# Doubling the magnetization on a coarse mesh

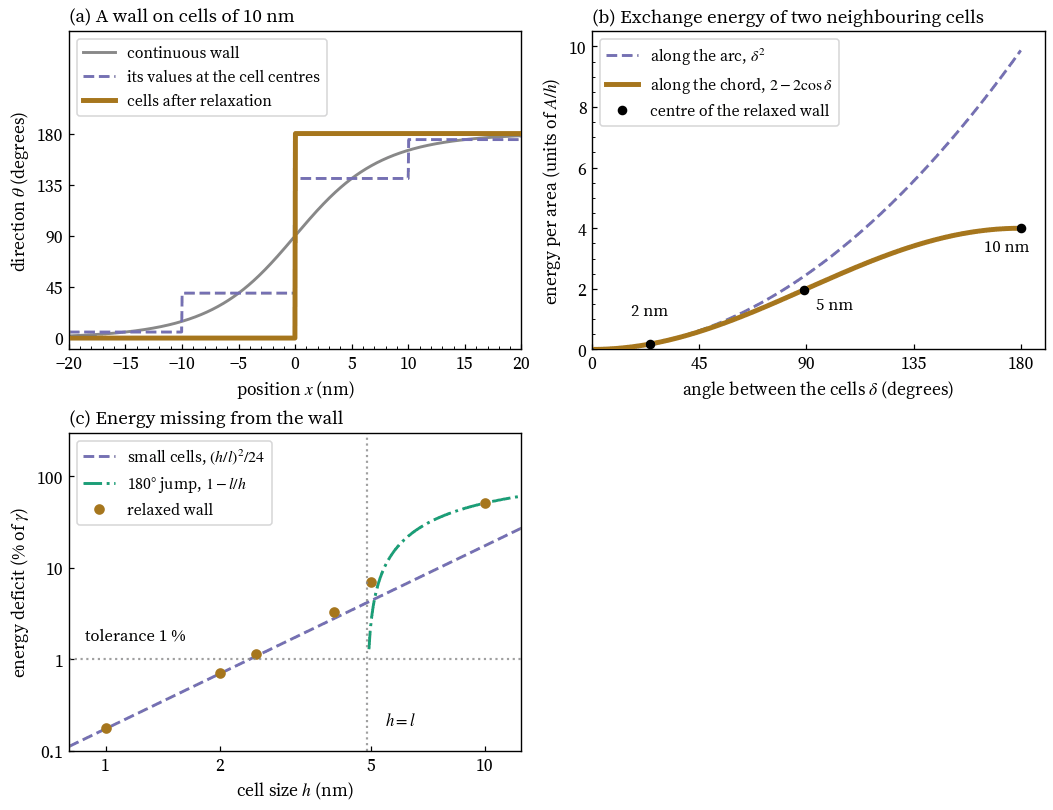

A micromagnetic model without crystal anisotropy contains a 180° wall, constrained to turn in the plane containing its normal $x$. Here $A$ is the exchange stiffness, $M_s$ the saturation magnetization, $h$ the cell size and $l=\sqrt{2A/(\mu_0M_s^2)}$ the exchange length. The continuous wall has energy per area $\gamma=4A/l$.

- **Panel (a)** shows which angles survive relaxation on 10 nm cells. The magnetostatic energy density is proportional to $M_s^2\sin^2\theta$.
- **Panel (b)** gives the exchange cost of the central pair of cells.
- **Panel (c)** compares the total wall energy with $\gamma$.

Now $M_s$ is doubled, with $A$ and $h=10$ nm kept fixed, and the wall is relaxed again. What happens to its computed energy and to its percentage deficit?

**A.** The energy doubles; the deficit stays the same.

**B.** The energy stays the same; so does the deficit.

**C.** The energy halves; the deficit rises to about 75 %.

**D.** The energy stays the same; the deficit rises to about 75 %.

## Answer: D

On the thick line in (a), $\sin\theta=0$ in every cell, so no magnetostatic energy is left. Doubling $M_s$ only strengthens the preference for these angles, and the jump survives. The whole wall energy is then the height of the 10 nm point in (b) times $A/h$, which does not contain $M_s$.

The reference does change: $l$ halves, so $\gamma$ doubles. Subtract the height of the rightmost point in (c) from 100 % to get the fraction of $\gamma$ that the mesh retains. Half of that fraction remains after the change, leaving a deficit of about 75 %.

**Why the others fail**

- **A** applies the scaling of the continuous wall, which needs cells at intermediate angles.
- **B** keeps the computed energy right but forgets that $\gamma$ has doubled.
- **C** mistakes the retained fraction of $\gamma$ for the energy itself. The fraction halves because $\gamma$ doubles while the computed energy stays fixed.